# How large is a triangular stacking fault in a SiC body diode after 40 s of stress?

## Question

I am modelling bipolar degradation in a SiC body diode held under forward current at 425 K. At this temperature and current, the glide speed of the mobile partial dislocation is given as $v$ = 10 µm/s.

For the geometry I assume a drift layer of thickness $d$ = 10 µm and a glide plane tilted against its top surface by an assumed angle $\theta$ = 4°. A pair of partials runs through the whole layer along the steepest slope of this plane. One of them stays put. The other glides sideways with its upper end on the surface. Its lower end leaves behind a straight immobile partial, which rises towards the surface at an assumed angle $\varphi$ = 60° to the initial line.

What is the area of the fault after $t_1$ = 40 s, and when does it stop growing?

## Answer

The first calculation below is **wrong**: it continues the growth parabola past the time at which the fault is complete. The mended derivation follows it, and both use the same premises.

### Premises and coordinates

Lengths and areas are measured in the glide plane. Let $x$ run along the line where this plane meets the surface, in the direction of glide. Let $y$ run down the plane from the surface, so that the crystal lies at $y\ge 0$.

1. At $t=0$ both partials lie on $x=0$, $0\le y\le l$, with $l=d/\sin\theta$. The fault between them has zero area.
2. The mobile partial stays straight and parallel to its initial line. It moves at constant speed $v>0$, so its position is $x=vt$. Temperature and current enter the model through this speed.
3. The immobile partial left behind starts at $(0,l)$ and follows $y=l-x\cot\varphi$. The angle $\varphi$ is measured from the initial line, and $0<\varphi<\pi/2$.
4. The surface $y=0$ bounds the fault. No other partial moves, and no new one forms.

The assumed geometry gives $l$ = 143 µm. This number and all that follow belong to the model.

### The wrong attempt

The mobile partial reaches from the surface to the immobile partial, so its length is

$$L(t)=l-vt\cot\varphi. \tag{1}$$

In a time $dt$ it sweeps a strip of width $v\,dt$, which gives

$$\frac{dA}{dt}=vL(t). \tag{2}$$

Integrate from the start to the end of the stress (**wrong**):

$$A(t_1)\overset{\text{wrong}}{=}\int_0^{t_1}v\,(l-vt\cot\varphi)\,dt=P(t_1), \tag{3}$$

where $P$ denotes the parabola

$$P(t)=lvt-\tfrac12(vt)^2\cot\varphi. \tag{4}$$

With $vt_1$ = 400 µm, the first term is 5.734 × 10⁴ µm² and the term subtracted from it is 4.619 × 10⁴ µm².

**Wrong answer:** the fault covers 1.115 × 10⁴ µm² after 40 s.

### The symptom

The number is positive, Eq. (4) has the dimensions of an area, and at short times it reduces to the swept rectangle $lvt$. None of these checks reveals the error.

Comparing two times does. A partial that moves in one direction adds points to the fault and removes none. The fault at an earlier time is therefore contained in the fault at any later time, and its area cannot decrease.

Yet Eq. (4) gives 1.712 × 10⁴ µm² at 20 s, more than the value just found for 40 s. At 60 s it gives −1.791 × 10⁴ µm², a negative area. **The calculated fault shrinks while the partial is supposed to advance.**

By Eq. (2), a negative growth rate at positive $v$ requires a negative length. Indeed, Eq. (1) evaluated at $t_1$ gives −87.6 µm for the length of the mobile partial.

### The faulty line

The faulty line is Eq. (3). Equations (1) and (2) hold while there is a mobile partial, that is, while $l-vt\cot\varphi\ge 0$. Its length reaches zero when the immobile partial meets the surface, at

$$x_s=l\tan\varphi,\qquad t_s=\frac{l\tan\varphi}{v}. \tag{5}$$

Here $x_s$ = 248 µm and $t_s$ = 24.8 s, which is earlier than $t_1$. From then on the fault is enclosed by two immobile partials and the surface, and by premise 4 nothing is left to move.

The integration in Eq. (3) is carried out correctly, but its integrand does not describe the fault between $t_s$ and $t_1$. In that interval the growth rate is zero, whereas Eq. (3) uses a negative one.

### The mended derivation

Start from the region itself. By the premises, the fault at time $t$ consists of the points with

$$0\le x\le vt,\qquad 0\le y\le l-x\cot\varphi.$$

The second condition has no solution for $x>x_s$. The integral over $x$ therefore ends at the smaller of $vt$ and $x_s$:

$$A(t)=\int_0^{\min(vt,\,x_s)}(l-x\cot\varphi)\,dx. \tag{6}$$

Evaluating the two cases gives

$$A(t)=\begin{cases} lvt-\tfrac12(vt)^2\cot\varphi, & 0\le t\le t_s,\\[4pt] A_s=\tfrac12\,l^2\tan\varphi, & t\ge t_s.\end{cases} \tag{7}$$

Both branches agree with elementary geometry. Before $t_s$ the fault is a trapezoid of width $vt$ with parallel sides $l$ and $L(t)$, and its area $\tfrac12(l+L)vt$ is the first branch. From $t_s$ onwards it is a right triangle with legs $l$ and $l\tan\varphi$, whose area is the second branch.

Completing the square in Eq. (4), with $\tau=t/t_s$, yields

$$P(t)=A_s-\tfrac12(vt-x_s)^2\cot\varphi=A_s\left[1-(\tau-1)^2\right]. \tag{8}$$

Saturation thus occurs at the vertex of the parabola. The area and its growth rate are continuous there, while the second derivative jumps from $-v^2\cot\varphi$ to zero. The fault follows the rising half of the parabola and then stays at its maximum.

The fault area $A$ of Eq. (7) is plotted against time together with the parabola $P$, for $v$ = 10 µm/s, $l$ = 143 µm and $\varphi$ = 60°. The two curves coincide up to $t_s$ = 24.8 s, after which $A$ stays at $A_s$ while $P$ falls. At $t_1$ = 40 s the parabola is already too low but still positive, and it turns negative only beyond $2t_s$ = 49.7 s.

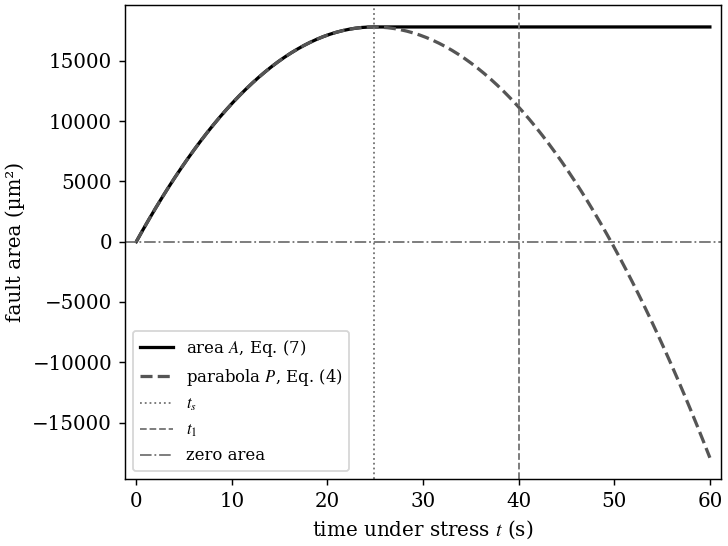

**Correct answer:** growth stops at $t_s$ = 24.8 s, and after 40 s the fault has its saturated area $A_s$ = 1.780 × 10⁴ µm².

### The size of the error

For $t\ge t_s$, subtracting Eq. (7) from Eq. (8) gives

$$P-A=-\tfrac12v^2(t-t_s)^2\cot\varphi,\qquad \frac{P-A}{A}=-(\tau-1)^2. \tag{9}$$

The missing area has a geometric meaning. Prolonged beyond $x_s$, the line of the immobile partial passes to $y<0$, outside the crystal. Together with the line $y=0$ and the line $x=vt$ it encloses a second triangle, with legs $v(t-t_s)$ and $v(t-t_s)\cot\varphi$. Equation (3) subtracts this fictitious triangle from the completed fault.

At $t_1$ its legs are 152 µm and 87.6 µm, and its area is 6640 µm². With $\tau$ = 1.61, the wrong answer is **37.3 % too small**.

| $t$ (s) | $\tau$ | Parabola $P$ (µm²) | Area $A$ (µm²) | $(P-A)/A$ (%) |
|---|---|---|---|---|
| 10 | 0.403 | 1.145 × 10⁴ | 1.145 × 10⁴ | 0 |
| 20 | 0.805 | 1.712 × 10⁴ | 1.712 × 10⁴ | 0 |
| 40 | 1.61 | 1.115 × 10⁴ | 1.780 × 10⁴ | −37.3 |
| 60 | 2.42 | −1.791 × 10⁴ | 1.780 × 10⁴ | −201 |

By Eq. (8) the parabola returns to zero at $2t_s$ = 49.7 s. Between $t_s$ and $2t_s$ the slip therefore produces a positive area smaller than $A_s$, which a check of the sign does not catch. Because the parabola is symmetric about $t_s$, the wrong answer for $t_1$ equals the area that the fault had at $2t_s-t_1$ = 9.66 s.

The same slip distorts a speed inferred from an area. Suppose the completed triangle is found at $t_1$, and $P(t_1)=A_s$ is solved for the speed. Equation (8) gives the double root $x_s/t_1$ = 6.21 µm/s, which is 37.9 % below the given $v$. According to Eq. (7), every speed $v\ge x_s/t_1$ produces that same area at $t_1$, so a saturated fault fixes a lower bound on the glide speed and leaves its value undetermined.